\section*{Thermal quadrupole of a layer and input impedance of a stack}

\subsection*{Statement}

Heat flows along $x$ through a layer that occupies $0\le x\le d$. The layer has constant thermal conductivity $k$, constant volumetric heat capacity $\rho c$ and diffusivity $\alpha=k/(\rho c)$. It contains no heat source. $T(x,t)$ is the temperature rise above a uniform reference temperature, with $T(x,0)=0$, and $q(x,t)$ is the heat flux, counted positive towards $+x$. Their Laplace transforms are
\begin{equation}
\theta(x,s)=\int_0^\infty T\,e^{-st}\,dt,\qquad
\varphi(x,s)=\int_0^\infty q\,e^{-st}\,dt .
\end{equation}
The front face $x=0$ is the input and the rear face $x=d$ is the output. The two faces are related by
\begin{equation}
\begin{pmatrix}\theta\\ \varphi\end{pmatrix}_{\rm in}
=M\begin{pmatrix}\theta\\ \varphi\end{pmatrix}_{\rm out},\qquad
M=\begin{pmatrix}\cosh md & \dfrac{\sinh md}{km}\\ km\sinh md & \cosh md\end{pmatrix},\qquad
m=\sqrt{\frac{s}{\alpha}},
\label{eq:M}
\end{equation}
and $\det M=1$. The entries of $M$ are even in $m$, so either square root gives the same matrix. At $s=0$ the entries take their limits.

An interface of thermal resistance $R$ (per unit area inverse conductance) that stores no heat has the matrix
\begin{equation}
M_R=\begin{pmatrix}1&R\\0&1\end{pmatrix}.
\label{eq:MR}
\end{equation}
A stack has the product of the matrices of its elements, written from left to right in the order from input to output:
\begin{equation}
\begin{pmatrix}A&B\\C&D\end{pmatrix}=M_1M_2\cdots M_N,\qquad AD-BC=1 .
\label{eq:stack}
\end{equation}
If the stack ends on a load with $\theta_{\rm out}=Z_L\varphi_{\rm out}$, its input impedance is
\begin{equation}
Z_{\rm in}=\frac{\theta_{\rm in}}{\varphi_{\rm in}}=\frac{AZ_L+B}{CZ_L+D},\qquad CZ_L+D\neq0 .
\label{eq:Zin}
\end{equation}

For a steady periodic state the convention is $T=\mathrm{Re}(\theta e^{i\omega t})$ and $q=\mathrm{Re}(\varphi e^{i\omega t})$, where $\theta$ and $\varphi$ are now complex amplitudes. A time derivative then becomes a factor $i\omega$, and all the relations above hold with $s=i\omega$. A negative phase of $Z_{\rm in}$ means that the surface temperature lags the flux.

\subsection*{Terminations and consequences}

An isothermal rear face has $Z_L=0$ and gives $Z_{\rm in}=B/D$. An insulated rear face has $\varphi_{\rm out}=0$ and gives $Z_{\rm in}=A/C$. For a single layer these are $\tanh(md)/(km)$ and $\coth(md)/(km)$.

A semi-infinite substrate with parameters $k_s$ and $(\rho c)_s$ admits the bounded solution $\theta\propto e^{-m_sx}$, where $\mathrm{Re}\,m_s>0$. Fourier's law gives $\varphi=k_sm_s\theta$, so that
\begin{equation}
Z_s=\frac{1}{k_sm_s}=\frac{1}{\sqrt{k_s(\rho c)_s\,s}} .
\label{eq:Zs}
\end{equation}

For one layer let $Z_c=1/(km)$ with $\mathrm{Re}\,m>0$, and let $Z_L+Z_c\ne0$. Writing the hyperbolic functions in \eqref{eq:Zin} as exponentials gives
\begin{equation}
Z_{\rm in}=Z_c\,\frac{1+\Gamma e^{-2md}}{1-\Gamma e^{-2md}},\qquad
\Gamma=\frac{Z_L-Z_c}{Z_L+Z_c}.
\label{eq:refl}
\end{equation}
At fixed $s$ and $Z_L$ the exponentials vanish as $d\to\infty$, and $Z_{\rm in}$ tends to $Z_c$. In the opposite limit, $s\to0$ at fixed $d$, the element $B$ of the layer tends to its static resistance $d/k$, and $C/s$ tends to its heat capacity per area $\rho c\,d$.

The unit determinant gives the inverse matrix, and with it the relation seen from the rear:
\begin{equation}
\begin{pmatrix}\theta_{\rm out}\\-\varphi_{\rm out}\end{pmatrix}
=\begin{pmatrix}D&B\\C&A\end{pmatrix}
\begin{pmatrix}\theta_{\rm in}\\-\varphi_{\rm in}\end{pmatrix}.
\end{equation}
Here $-\varphi_{\rm out}$ is the flux that enters at the rear. Heat one face and insulate the other: the temperature of the insulated face per unit of injected flux is $1/C$, whichever face is heated.

\subsection*{Worked case: dielectric film on a semiconductor substrate}

The model system is a dielectric film of thickness 1000 nm on a semi-infinite semiconductor substrate. A flux of amplitude 1 W/mm$^2$ enters the film surface at 300 kHz. The assumed film parameters are $k=$ 1.5 W/(m K) and $\rho c=$ 1.6 J/(cm$^3$ K). The assumed substrate parameters are $k_s=$ 100 W/(m K) and $(\rho c)_s=$ 1.6 J/(cm$^3$ K). The assumed interface resistance is $R=$ 0.02 mm$^2$ K/W.

With $s=i\omega$ the film has $m=(1+i)/\delta$, where $\delta=\sqrt{2\alpha/\omega}$ is 997 nm. The interface and the substrate together form the load $Z_L=R+Z_s$ of the film. Equations \eqref{eq:M}, \eqref{eq:Zs} and \eqref{eq:Zin} then give the following values.

\begin{center}
\begin{tabular}{llll}
Quantity & Real part & Imaginary part & Unit\\
\hline
$md$ & $1.00$ & $1.00$ & \\
$A=D$ & $0.832$ & $0.994$ & \\
$B$ & $0.644$ & $0.222$ & mm$^2$ K/W\\
$C$ & $-1.01$ & $2.91$ & W/(mm$^2$ K)\\
$Z_L$ & $0.0607$ & $-0.0407$ & mm$^2$ K/W\\
$Z_{\rm in}$ & $0.423$ & $-0.296$ & mm$^2$ K/W\\
\end{tabular}
\end{center}

The surface temperature oscillates with amplitude 0.516 K and lags the flux by 35.0 degrees. The modulus of $Z_{\rm in}$ is smaller than the static resistance $d/k+R$ of film and interface, which is 0.687 mm$^2$ K/W. The second row of \eqref{eq:M} gives the flux that leaves the film,
\begin{equation}
\frac{\varphi_{\rm out}}{\varphi_{\rm in}}=\frac{1}{CZ_L+D},
\end{equation}
with modulus 0.665. Multiplication by $Z_s$ and by the incident flux gives a temperature amplitude of 0.0383 K at the top of the substrate. These numbers are results of the model with its assumed parameters.

Inserting the load $Z_L=R+Z_s$ in \eqref{eq:Zin} gives the input impedance at any frequency; its modulus is plotted against frequency for the film of 1000 nm, with all material parameters and $R$ held at the values above. At low frequency it follows the series sum $|Z_s+R+d/k|$, in which the film acts as a static resistance. At high frequency it joins $|Z_c|$, the result for a film so thick that the load no longer matters.

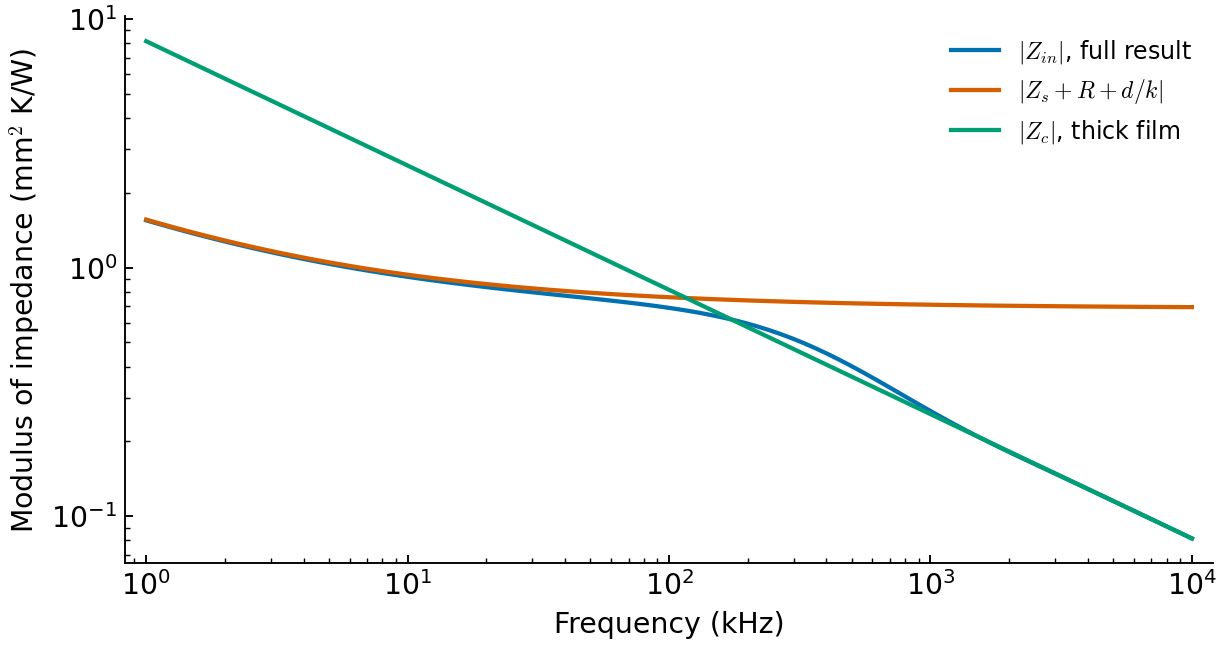

\subsection*{First derivation: propagation of the state vector}

Energy conservation and Fourier's law read
\begin{equation}
\rho c\,\frac{\partial T}{\partial t}=-\frac{\partial q}{\partial x},\qquad q=-k\frac{\partial T}{\partial x}.
\end{equation}
Because $T(x,0)=0$, their transforms are
\begin{equation}
\frac{d\varphi}{dx}=-\rho c\,s\,\theta,\qquad \frac{d\theta}{dx}=-\frac{\varphi}{k}.
\label{eq:first}
\end{equation}
With the state vector $v=(\theta,\varphi)^{T}$ this is one matrix equation,
\begin{equation}
\frac{dv}{dx}=-Nv,\qquad N=\begin{pmatrix}0&1/k\\ \rho c\,s&0\end{pmatrix}.
\end{equation}
The matrix $N$ is constant in the layer and commutes with $e^{xN}$. Hence
\begin{equation}
\frac{d}{dx}\left(e^{xN}v\right)=e^{xN}(Nv-Nv)=0,
\qquad v(0)=e^{dN}v(d).
\end{equation}
The layer matrix is therefore $M=e^{dN}$. Squaring gives $N^2=(\rho c\,s/k)\,I=m^2I$, where $I$ is the unit matrix. The even and odd terms of the exponential series can then be summed separately:
\begin{equation}
e^{dN}=I\sum_{j=0}^\infty\frac{(md)^{2j}}{(2j)!}
+\frac{N}{m}\sum_{j=0}^\infty\frac{(md)^{2j+1}}{(2j+1)!}
=I\cosh md+\frac{N}{m}\sinh md .
\end{equation}
Since $\rho c\,s=km^2$, the off-diagonal entries are $\sinh(md)/(km)$ and $km\sinh md$, which is \eqref{eq:M}. The determinant is $\cosh^2md-\sinh^2md=1$.

At an interface without storage the flux is the same on both sides, and the temperature drops by $R\varphi$. Thus $\theta_{\rm in}=\theta_{\rm out}+R\varphi_{\rm out}$ and $\varphi_{\rm in}=\varphi_{\rm out}$, which is \eqref{eq:MR}, with determinant 1.

The output vector of each element is the input vector of the next. Successive substitution gives $v_{\rm in}=M_1M_2\cdots M_Nv_{\rm out}$, and the determinant of the product is the product of the determinants, which proves \eqref{eq:stack}. Inserting $\theta_{\rm out}=Z_L\varphi_{\rm out}$ gives
\begin{equation}
\theta_{\rm in}=(AZ_L+B)\varphi_{\rm out},\qquad
\varphi_{\rm in}=(CZ_L+D)\varphi_{\rm out}.
\end{equation}
Their ratio is \eqref{eq:Zin}.

\subsection*{Second derivation: cosine modes and elimination}

This route expands the temperature in modes of the insulated layer and treats both face fluxes as given. Let $s$ lie off the real half-line $s\le0$, and define
\begin{equation}
\theta_n=\int_0^d\theta\cos\frac{n\pi x}{d}\,dx,\qquad n=0,1,2,\dots
\end{equation}
Multiply the transformed energy balance $\rho c\,s\,\theta=-d\varphi/dx$ by the cosine and integrate by parts:
\begin{equation}
\rho c\,s\,\theta_n=\varphi_{\rm in}-(-1)^n\varphi_{\rm out}
-\frac{n\pi}{d}\int_0^d\varphi\sin\frac{n\pi x}{d}\,dx .
\end{equation}
Insert $\varphi=-k\,d\theta/dx$ in the last integral and integrate by parts again. The sine vanishes at both faces, and the integral equals $k(n\pi/d)\theta_n$. Hence
\begin{equation}
\theta_n=\frac{\varphi_{\rm in}-(-1)^n\varphi_{\rm out}}{k\,(m^2+n^2\pi^2/d^2)} .
\label{eq:mode}
\end{equation}
The even periodic extension of $\theta$ is continuous and piecewise smooth, so its cosine series converges to $\theta$ at the faces too:
\begin{equation}
\theta(x)=\frac{\theta_0}{d}+\frac{2}{d}\sum_{n=1}^\infty\theta_n\cos\frac{n\pi x}{d}.
\label{eq:series}
\end{equation}

Two sums are needed. The logarithmic derivative of Euler's product $\sinh z=z\prod_{n\ge1}(1+z^2/n^2\pi^2)$ is
\begin{equation}
\coth z=\frac1z+\sum_{n=1}^\infty\frac{2z}{z^2+n^2\pi^2}.
\label{eq:coth}
\end{equation}
The identity $1/\sinh z=\coth(z/2)-\coth z$ turns this into
\begin{equation}
\frac{1}{\sinh z}=\frac1z+\sum_{n=1}^\infty\frac{2z(-1)^n}{z^2+n^2\pi^2},
\label{eq:csch}
\end{equation}
because $\coth(z/2)$ contains the even terms of \eqref{eq:coth} with twice their weight. Setting $z=md$ and evaluating \eqref{eq:series} at the two faces gives
\begin{equation}
\theta_{\rm in}=a\varphi_{\rm in}-b\varphi_{\rm out},\qquad
\theta_{\rm out}=b\varphi_{\rm in}-a\varphi_{\rm out},
\label{eq:ab}
\end{equation}
\begin{equation}
a=\frac{\coth md}{km},\qquad b=\frac{1}{km\sinh md}.
\end{equation}
The second relation in \eqref{eq:ab} yields $\varphi_{\rm in}=(\theta_{\rm out}+a\varphi_{\rm out})/b$, which is the lower row of $M$. Substitution in the first yields
\begin{equation}
\theta_{\rm in}=\frac ab\,\theta_{\rm out}+\frac{a^2-b^2}{b}\,\varphi_{\rm out}.
\end{equation}
Here $a/b=\cosh md$. Since $\coth^2md-1/\sinh^2md=1$, the difference $a^2-b^2$ is $1/(km)^2$, and the last coefficient is $\sinh(md)/(km)$. This is the upper row of $M$, and $\det M=(a^2-(a^2-b^2))/b^2=1$.

For a loaded layer put $\theta_{\rm out}=Z_L\varphi_{\rm out}$ in \eqref{eq:ab}. Then $\varphi_{\rm out}=b\varphi_{\rm in}/(a+Z_L)$, and
\begin{equation}
Z_{\rm in}=a-\frac{b^2}{a+Z_L}=\frac{aZ_L+1/(km)^2}{Z_L+a}.
\label{eq:elim}
\end{equation}
Multiplying numerator and denominator by $km\sinh md$ gives \eqref{eq:Zin} for one layer. An interface adds its resistance in series, $Z_{\rm in}=Z_L+R$, which is \eqref{eq:Zin} with the entries of $M_R$.

In a stack the load of each element is the input impedance of what follows. Let elements 1 and 2 have entries with subscripts 1 and 2. Loading element 1 with the impedance of element 2 gives
\begin{equation}
Z_{\rm in}=\frac{(A_1A_2+B_1C_2)Z_L+A_1B_2+B_1D_2}{(C_1A_2+D_1C_2)Z_L+C_1B_2+D_1D_2}.
\end{equation}
The four coefficients are the entries of $M_1M_2$. The same entries result when the output pair of element 1 is replaced by the input pair of element 2. Repetition over all elements proves \eqref{eq:stack} and \eqref{eq:Zin}, and each factor contributes determinant 1.

\subsection*{What each route assumes}

Both routes assume one-dimensional flow, Fourier's law, constant $k$ and $\rho c$ within each layer, no internal source, and either zero initial temperature rise or a steady periodic state. Both take interfaces as free of heat storage, with a temperature drop proportional to the flux, and the load as a linear relation between $\theta_{\rm out}$ and $\varphi_{\rm out}$.

The first route further assumes that $\theta$ and $\varphi$ are differentiable in the layer. It uses the convergence of the matrix exponential, which holds for every finite $s$, and places no condition on $\sinh md$.

The second route further assumes that the cosine series represents $\theta$ up to the faces, and it uses Euler's product for $\sinh z$. It takes $s$ off the half-line $s\le0$, which is sufficient to ensure that no denominator in \eqref{eq:mode} vanishes and that $\sinh md\ne0$. The elimination in \eqref{eq:elim} requires $a+Z_L\ne0$, which is the condition $CZ_L+D\ne0$ for one layer. The stepwise recursion requires a finite impedance at each joint, while the matrix product requires $CZ_L+D\ne0$ for the whole stack.